# The Debye equation from a four-state dipole

Polar molecules left in a porous dielectric add an orientational term to its static relative permittivity $k$. A dipole with four equal-energy directions, pointing to the corners of a regular tetrahedron, gives this term with the same coefficient as a freely rotating dipole, and its partition function is a sum of four exponentials.

## The model

SI units are used. The permittivity is defined by $\mathbf P=\varepsilon_0(k-1)\mathbf E$, where $\mathbf P$ is the polarization to first order in the static macroscopic field $\mathbf E$. There are four premises.

1. The film is uniform on scales large compared with its pores. Number densities refer to the total volume, pores included, and do not depend on the temperature $T$.
2. There are $N$ polarizable units per volume, each a charge $q$ on an isotropic spring of stiffness $K$. They carry the induced polarization of both the solid skeleton and the polar molecules.
3. There are $n_d$ permanent dipoles $\mu\mathbf u$ per volume, with fixed magnitude $\mu$. Each unit vector $\mathbf u$ is in thermal equilibrium among four directions that have equal energy in zero field.
4. Each spring and each dipole feels the Lorentz field $\mathbf E_L=\mathbf E+\mathbf P/3\varepsilon_0$. There is no other interaction between them.

The four directions point to the corners of a regular tetrahedron:

$$
\mathbf u_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf u_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf u_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf u_4=\frac{(-1,-1,1)}{\sqrt3}.
$$

## Solution in closed form

A spring with displacement $\mathbf r$ has the energy $Kr^2/2-q\,\mathbf r\cdot\mathbf E_L$, a paraboloid centred on $q\mathbf E_L/K$. Its thermal mean moment is therefore $\alpha\mathbf E_L$, with a polarizability $\alpha=q^2/K$ that is independent of temperature.

A dipole has the energy $-\mu\,\mathbf u_i\cdot\mathbf E_L$. Define $b_a=\mu E_{L,a}/(\sqrt3\,k_BT)$ for the Cartesian components $a=x,y,z$. In each $\mathbf u_i$ the three signs multiply to $+1$, so when the exponentials are written as $\cosh\pm\sinh$, the mixed products cancel in the sum over states:

$$
Z=4\left(\cosh b_x\cosh b_y\cosh b_z+\sinh b_x\sinh b_y\sinh b_z\right). \tag{1}
$$

With $t_a=\tanh b_a$, the mean moment along $z$ is

$$
\mu\langle u_z\rangle=\frac{\mu}{\sqrt3}\frac{\partial\ln Z}{\partial b_z}
=\frac{\mu}{\sqrt3}\,\frac{t_z+t_xt_y}{1+t_xt_yt_z}, \tag{2}
$$

and the other components follow by cyclic permutation. The weak-field condition is $\xi\equiv\mu E_L/k_BT\ll1$. To first order in $\xi$ the last fraction in (2) equals $b_z$, so for any direction of the field

$$
\mu\langle\mathbf u\rangle=\frac{\mu^2}{3k_BT}\,\mathbf E_L . \tag{3}
$$

Adding springs and dipoles gives $\mathbf P=3\varepsilon_0y\,\mathbf E_L$, where $3\varepsilon_0y=N\alpha+n_d\mu^2/3k_BT$. Premise 4 becomes $\mathbf E_L=\mathbf E+y\mathbf E_L$. For $y<1$ it follows that

$$
\mathbf E_L=\frac{\mathbf E}{1-y}=\frac{k+2}{3}\,\mathbf E,\qquad k=\frac{1+2y}{1-y}.
$$

Solving for $y$ gives the **Debye equation**,

$$
\frac{k-1}{k+2}=y=\frac{1}{3\varepsilon_0}\left(N\alpha+\frac{n_d\mu^2}{3k_BT}\right). \tag{4}
$$

A plot of $(k-1)/(k+2)$ against $1/T$ is thus a straight line, with intercept $y_e=N\alpha/3\varepsilon_0$ and slope

$$
S=\frac{n_d\mu^2}{9\varepsilon_0k_B}. \tag{5}
$$

The slope fixes the product $n_d\mu^2$, and it yields the dipole density once $\mu$ is specified.

Let $k_e$ be the permittivity at $y=y_e$, and write $y_d=S/T$. The dipoles raise the permittivity by

$$
k-k_e=\frac{3y_d}{(1-y_e)(1-y_e-y_d)}
\simeq\left(\frac{k_e+2}{3}\right)^2\frac{n_d\mu^2}{3\varepsilon_0k_BT}, \tag{6}
$$

where the last form is the dilute limit, $y_d\ll1-y_e$.

## Comparison with the general statement

Take any zero-field distribution of directions, with averages $\langle\cdots\rangle_0$. The field multiplies each weight by $\exp(\mu\,\mathbf u\cdot\mathbf E_L/k_BT)$. Expanding the normalized average to first order gives

$$
\mu\langle\mathbf u\rangle=\mu\langle\mathbf u\rangle_0+\frac{\mu^2}{k_BT}\,\mathsf C\,\mathbf E_L,\qquad
\mathsf C=\langle\mathbf u\mathbf u^{\mathsf T}\rangle_0-\langle\mathbf u\rangle_0\langle\mathbf u\rangle_0^{\mathsf T}. \tag{7}
$$

Since $\mathbf u$ is a unit vector, $\operatorname{tr}\mathsf C=1-|\langle\mathbf u\rangle_0|^2$. If the zero-field mean vanishes and the response is isotropic, $\mathsf C$ must be $\mathsf I/3$, with $\mathsf I$ the unit matrix, and (3) and (4) follow. A classical free rotor, whose directions cover the sphere uniformly, meets both conditions. So does the tetrahedron, because $\sum_i\mathbf u_i=0$ and $\sum_i\mathbf u_i\mathbf u_i^{\mathsf T}=4\mathsf I/3$.

Four is the least number of states for which a single dipole obeys (3). With $M$ directions, the vectors $\mathbf u_i-\langle\mathbf u\rangle_0$ have a vanishing weighted sum, so $\mathsf C$ has rank at most $M-1$. The matrix $\mathsf I/3$ has rank three, which requires $M\ge4$.

The two models separate beyond first order. Let $m(\xi)=d\ln Z/d\xi$ be the mean projection of $\mathbf u$ on the field. Equation (1) gives $Z=4\cosh(\xi/\sqrt3)$ for a field along $z$, and $Z=e^{\xi}+3e^{-\xi/3}$ for a field along $\mathbf u_1$. For the free rotor, the average of $e^{\xi\cos\theta}$ over the sphere is $\sinh\xi/\xi$.

| Case | $m(\xi)$ | First two terms |
|---|---|---|
| Four states, field along $z$ | $\tanh(\xi/\sqrt3)/\sqrt3$ | $\xi/3-\xi^3/27$ |
| Four states, field along $\mathbf u_1$ | $(e^{4\xi/3}-1)/(e^{4\xi/3}+3)$ | $\xi/3+\xi^2/9$ |
| Free rotor | $\coth\xi-1/\xi$ | $\xi/3-\xi^3/45$ |

The quadratic term in the second row arises because the tetrahedron lacks inversion symmetry.

How far does the agreement between the four-state dipole and the free rotor extend? The plot shows the three functions $m(\xi)$ of the table, which all leave the origin along the weak-field line $\xi/3$ that gives the Debye equation. With the field along $\mathbf u_1$ the curve departs first, initially rising above the line, whereas the curve for a field along $z$ and that of the free rotor stay close to it until $\xi$ approaches 1 and bend below it, the former towards its limit $1/\sqrt3$.

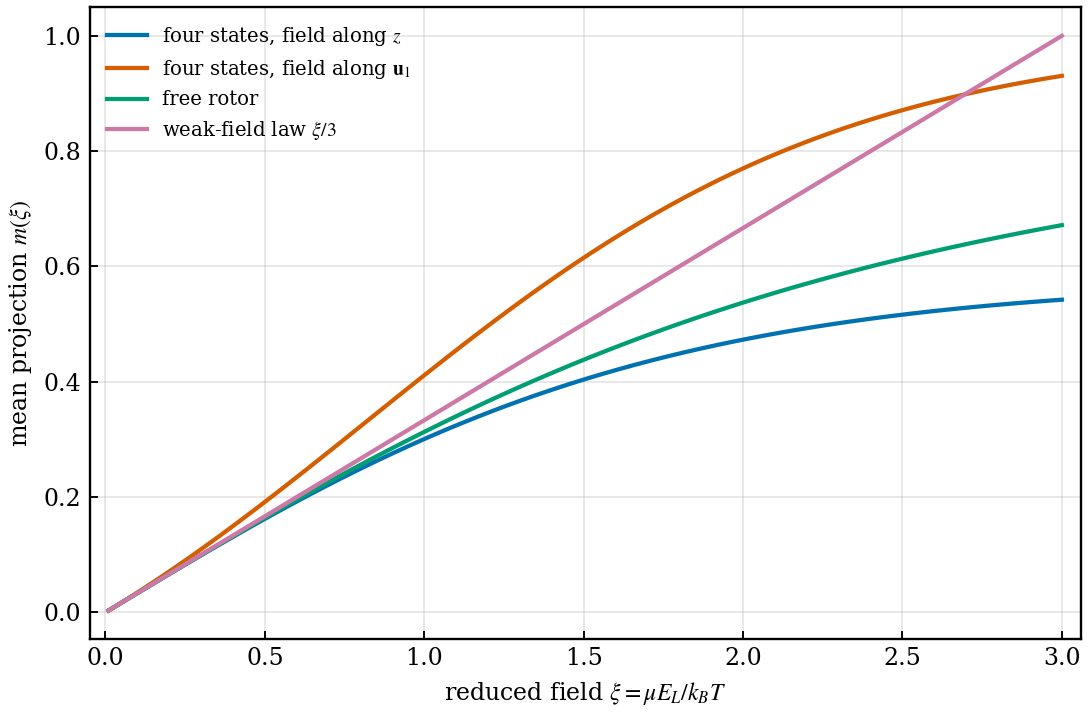

## Numbers for a film with residual solvent

Let the model stand for a spin-on silica xerogel containing residual ethanol. Assume $k_e$ = 2.0, $\mu$ = 1.5 D and $n_d$ = 2 × 10²⁰ cm⁻³. The results belong to this model film.

The intercept is $y_e$ = 0.25, and (5) gives $S$ = 4.55 K. Equation (4) then yields:

| $T$ (K) | $(k-1)/(k+2)$ | $k$ |
|---|---|---|
| 250 | 0.2682 | 2.0995 |
| 300 | 0.2652 | 2.0826 |
| 350 | 0.2630 | 2.0706 |

At 300 K the dipoles add 0.0826 to the permittivity, against 0.0809 from the dilute form of (6). A line whose field lies wholly in the film has a static capacitance proportional to $k$, so the dipoles raise that capacitance by 4.1%.

At the same temperature, a field of 2 × 10⁷ V/m gives $\xi$ = 0.0329, using the linear result for $E_L$. The ratio of $m(\xi)$ to its weak-field value $\xi/3$ is then 0.99988 along $z$, 1.01092 along $\mathbf u_1$ and 0.99993 for the free rotor.

To invert the relation, take as made-up readings the outer two values of the table rounded to two decimals, 2.10 and 2.07. The line through the corresponding values of $(k-1)/(k+2)$ has the slope 4.72 K. With the assumed $\mu$, equation (5) returns $n_d$ = 2.07 × 10²⁰ cm⁻³. The rounding alone has raised the inferred density by 3.7%.

## The role of equal energies

Now modify premise 3 so that binding to a pore wall lowers one direction by an energy $\Delta$, with each of the four directions favoured at a quarter of the sites. Put $s=\Delta/k_BT$ and $w=e^s$. A site that favours $\mathbf u_j$ has

$$
\langle\mathbf u\rangle_0=\frac{w-1}{w+3}\,\mathbf u_j .
$$

These means cancel over the film, and the site average of $\mathsf C$ in (7) is $g\,\mathsf I/3$, with

$$
g=1-\left(\frac{w-1}{w+3}\right)^2=\frac{8(w+1)}{(w+3)^2}.
$$

Hence $y=y_e+gS/T$. Because $s$ is proportional to $1/T$, the local slope against $1/T$ becomes $hS$, where

$$
h=\frac{d(sg)}{ds}=\frac{8(w+1)}{(w+3)^2}-\frac{8sw(w-1)}{(w+3)^3}. \tag{8}
$$

A density read from that slope through (5) is $hn_d$. At $\Delta=0$, $h=1$ and the Debye result is recovered. For an assumed $\Delta$ = 25 meV at 300 K, $h$ = 0.73. The slope vanishes at $s$ = 1.93, which at this temperature means $\Delta$ = 49.8 meV, although all the dipoles are still present.

Equations (4) and (5) therefore hold under premises 1, 2 and 4, for $\xi\ll1$ and $y<1$, and for dipoles of fixed magnitude in thermal equilibrium whose zero-field directions have zero mean and $\mathsf C=\mathsf I/3$.